# Steady inhibitor coverage in inhibitor–precursor–coreactant cycles

**Premises and conventions.** The surface has a fixed number of inhibitor sites, and each site holds at most one inhibitor molecule. The coverage $\theta$ is the occupied share of these sites, so $0\le\theta\le1$. One cycle consists of an inhibitor dose and the rest of the cycle, which is a purge, a precursor pulse, a purge, a coreactant pulse and a purge.

- $b_n$ is the coverage just before dose $n$.
- $a_n$ is the coverage just after dose $n$.
- A site that loses its inhibitor is open to inhibitor again at the next dose, so the deposit blocks no site.
- Pulse lengths, pressures and temperature repeat from cycle to cycle.

These premises hold in all seven problems.

## Problem 1: What one dose does

During a dose, inhibitor adsorbs at a rate proportional to the empty share of the sites, and none leaves:

$$\frac{d\theta}{dt}=k(1-\theta),$$

with a constant $k>0$. The dose lasts a time $t_d>0$ and starts at coverage $b<1$. Find the fraction $f$ of the empty sites that it fills, and the coverage $a$ after it.

**Solution.** Write $e=1-\theta$ for the empty share. Then $de/dt=-ke$, which gives

$$e(t_d)=(1-b)\,e^{-kt_d}.$$

The filled fraction of the initially empty sites is

$$f=\frac{e(0)-e(t_d)}{e(0)}=1-e^{-kt_d}.$$

The starting coverage $b$ has cancelled, so one number $f$ describes the dose in every cycle. Since $kt_d$ is positive and finite, $0<f<1$. The coverage after the dose is the old coverage plus the newly filled sites:

$$a=b+f(1-b)=f+(1-f)\,b.$$

Doubling the dose time replaces the unfilled fraction $1-f$ by $(1-f)^2$.

## Problem 2: What the rest of the cycle does

After the dose, each inhibitor molecule is lost with a rate $w(t)\ge0$ that depends on the gas present at time $t$, but not on the coverage or on the age of the molecule:

$$\frac{d\theta}{dt}=-w(t)\,\theta .$$

The rest of the cycle lasts a time $T$, counted from the end of the dose. Find the surviving fraction $r$, and show how it splits into a precursor part and a coreactant part.

**Solution.** For $\theta>0$, dividing by $\theta$ gives $d\ln\theta/dt=-w(t)$. Integration from $0$ to $T$ gives $\theta(T)=r\,\theta(0)$ with

$$r=\exp\!\left(-\int_0^T w(t)\,dt\right).$$

Hence $0<r\le1$ for a finite integral, and $r$ is the same for every starting coverage.

Let the coreactant pulse start at time $t_c$. The integral is the sum of the integrals over $[0,t_c]$ and $[t_c,T]$, so the exponential factorises:

$$r=r_p\,r_c .$$

Here $r_p$ is the survival up to the start of the coreactant pulse, and $r_c$ is the survival from there to the next inhibitor dose. The lost fraction is

$$1-r=(1-r_p)+(1-r_c)-(1-r_p)(1-r_c).$$

The last term corrects for molecules that are lost in the first part and are therefore absent in the second.

## Problem 3: The steady coverage

Combine the two steps into a rule that leads from $a_n$ to $a_{n+1}$. Find the coverage that this rule reproduces.

**Solution.** The rest of cycle $n$ gives $b_{n+1}=r\,a_n$. The next dose gives $a_{n+1}=f+(1-f)\,b_{n+1}$. Together,

$$a_{n+1}=f+q\,a_n,\qquad q=(1-f)\,r .$$

A steady coverage $a^*$ satisfies $a^*=f+q\,a^*$. Because $r\le1$ and $f>0$, we have $q\le1-f<1$. Division by $1-q$ is therefore allowed, and there is one solution:

$$\boxed{\,a^*=\frac{f}{1-(1-f)\,r}\,}$$

Three limits check the form:

- For $r=1$ nothing is lost, and $a^*=f/f=1$.
- For $r\to0$ each dose meets a bare surface, and $a^*\to f$.
- For $f\to1$ each dose fills every empty site, and $a^*\to1$.

Since the denominator is at most 1, $a^*\ge f$. The inhibitor carried over from earlier cycles accounts for the difference.

## Problem 4: The approach to the steady coverage

Show that the coverage converges to $a^*$. Give $a_n$ for a surface that is bare before the first dose and for one that is full before it. How many doses bring the bare surface to within a tolerance $\varepsilon$ of $a^*$, where $0<\varepsilon<a^*$?

**Solution.** Subtract $a^*=f+q\,a^*$ from $a_{n+1}=f+q\,a_n$. The constant $f$ drops out:

$$a_{n+1}-a^*=q\,(a_n-a^*).$$

The deviation shrinks by the factor $q=(1-f)r$ per cycle. Repeating the step gives

$$a_n=a^*+q^{\,n-1}(a_1-a^*).$$

Since $0<q<1$, the deviation tends to zero and keeps its sign.

*Bare start.* Here $b_1=0$ and $a_1=f=(1-q)\,a^*$. Therefore $a_1-a^*=-q\,a^*$, and

$$a_n=a^*\,(1-q^{\,n}).$$

*Full start.* Here $b_1=1$ and $a_1=1$. Therefore

$$a_n=a^*+(1-a^*)\,q^{\,n-1}.$$

The bare surface approaches $a^*$ from below. For $r<1$ the full surface approaches the same value from above. The initial filling thus affects the transient and leaves the steady coverage unchanged.

For the bare start, the condition $a^*q^{\,n}\le\varepsilon$ becomes, after taking logarithms,

$$n\ \ge\ \frac{\ln(a^*/\varepsilon)}{\ln(1/q)} .$$

The required number of doses is the smallest whole number that satisfies this inequality.

## Problem 5: Uptake and turnover

For $r<1$, find the share $u$ of all sites that is filled by each dose in the steady state. Then find how the inhibitor present just after a dose is distributed over ages, where age $j$ means that the molecule adsorbed $j$ doses earlier.

**Solution.** The coverage before a dose is $b^*=r\,a^*$. The empty share at that moment is

$$1-r\,a^*=\frac{1-(1-f)r-fr}{1-q}=\frac{1-r}{1-q}.$$

A dose fills the fraction $f$ of it:

$$u=f\,\frac{1-r}{1-q}=(1-r)\,a^* .$$

The right-hand side is the amount lost during the rest of the cycle, so uptake and loss balance.

Molecules of age $j$ entered as a share $u$ of the sites and have survived $j$ cycles. They now occupy the share $u\,r^{\,j}$. The sum over all ages returns the steady coverage:

$$\sum_{j=0}^{\infty}u\,r^{\,j}=\frac{u}{1-r}=a^* .$$

Divided by $a^*$, the age distribution is $p_j=(1-r)\,r^{\,j}$, and its mean is

$$\sum_{j=0}^{\infty}j\,(1-r)\,r^{\,j}=\frac{r}{1-r}.$$

The dose fraction $f$ does not appear in $p_j$. A longer dose raises the coverage, but the share of freshly adsorbed molecules in the layer stays at $1-r$.

## Problem 6: Dose time for a target coverage

A steady coverage $A$ just after dosing is required, with $0<A<1$ and $r<1$. Find the necessary $f$ and the dose time $t_A$. What is the upper bound on the coverage just before dosing?

**Solution.** Set $a^*=A$ and multiply by the denominator:

$$A\,(1-r+fr)=f\quad\Rightarrow\quad f=\frac{A\,(1-r)}{1-rA}.$$

The unfilled fraction is then

$$1-f=\frac{1-A}{1-rA}.$$

With $1-f=e^{-kt_A}$ from Problem 1,

$$t_A=\frac1k\,\ln\frac{1-rA}{1-A}.$$

This is the time in which the empty share falls from $1-rA$, its steady value before the dose, to $1-A$.

The steady coverage rises with $f$, because

$$\frac{\partial a^*}{\partial f}=\frac{1-r}{(1-r+fr)^2}>0 .$$

It tends to 1 as $f\to1$. The coverage before the next dose is $r\,a^*$, so it stays below $r$ for every finite dose time. Raising this bound requires a larger survival $r$.

## Problem 7: Thiol on copper during zinc oxide deposition

A copper surface receives a thiol dose from the vapour at the start of each zinc oxide cycle. A fraction $r$ = 0.7 of the thiol survives the rest of the cycle. Each dose lasts 2 s. The model takes an assumed uptake constant $k$ = 0.4 s$^{-1}$ and an assumed survival $r_p$ = 0.9 up to the start of the coreactant pulse. The numbers below belong to this model.

(a) Find $f$, $q$ and the steady coverage at the three stages of the cycle.
(b) Follow the first four doses for a bare and for a full start. How many doses bring the bare surface to within 0.001 of the steady coverage?
(c) Find the thiol uptake per cycle and the mean age of the layer.
(d) Which dose time gives a steady coverage of 0.95 just after dosing?

**Solution (a).** Problem 1 gives $f=1-e^{-kt_d}$ = 0.551. The deviation factor is $q=(1-f)r$ = 0.315. The steady coverage just after dosing is

$$a^*=\frac{f}{1-q},$$

which equals 0.803. The remaining stages follow from the survival factors:

| Stage in the steady state | Coverage | Empty share |
|---|---|---|
| just after the thiol dose, $a^*$ | 0.803 | 0.197 |
| start of the coreactant pulse, $r_p a^*$ | 0.723 | 0.277 |
| just before the next thiol dose, $r a^*$ | 0.562 | 0.438 |

The survival from the start of the coreactant pulse to the next dose is $r_c=r/r_p$ = 0.778.

**Solution (b).** The two closed forms of Problem 4 give the coverage just after each dose:

| Dose $n$ | $a_n$, bare start | $a_n$, full start |
|---|---|---|
| 1 | 0.5507 | 1.0000 |
| 2 | 0.7239 | 0.8652 |
| 3 | 0.7784 | 0.8228 |
| 4 | 0.7955 | 0.8095 |
| limit | 0.8033 | 0.8033 |

For the tolerance 0.001, the ratio $\ln(a^*/\varepsilon)/\ln(1/q)$ is 5.78. The smallest sufficient number of doses is therefore 6.

**Solution (c).** Each steady dose fills the share $u=(1-r)a^*$ = 0.241 of all sites. The mean age of the thiol just after a dose is $r/(1-r)$ = 2.33 cycles.

**Solution (d).** The target requires $f$ = 0.851. The corresponding dose time is

$$t_A=\frac1k\ln\frac{1-rA}{1-A},$$

which equals 4.76 s, in place of the original 2 s. The coverage just before dosing rises from 0.562 to 0.665. Its upper bound at this survival is $r$ = 0.7, so at least a share 0.300 of the sites is empty at the end of every steady cycle, however long the thiol dose.

The dose time $t_d$ is varied in the plot of the steady coverage just after and just before dosing, with $k$ = 0.4 s$^{-1}$ and $r$ = 0.7 held fixed. Both curves rise steeply for short doses and then flatten, the upper one towards full coverage and the lower one towards the bound $r$. The vertical line marks the dose time $t_A$, at which the coverage just after dosing reaches the target of 0.95.

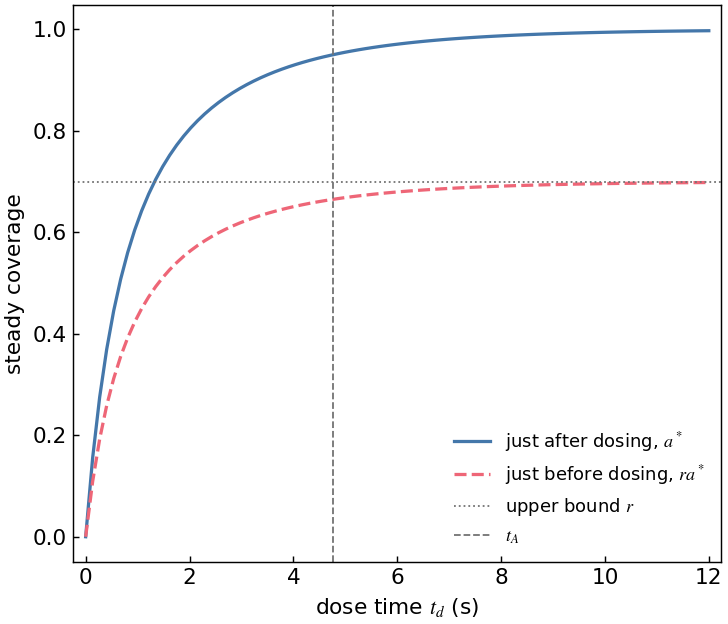

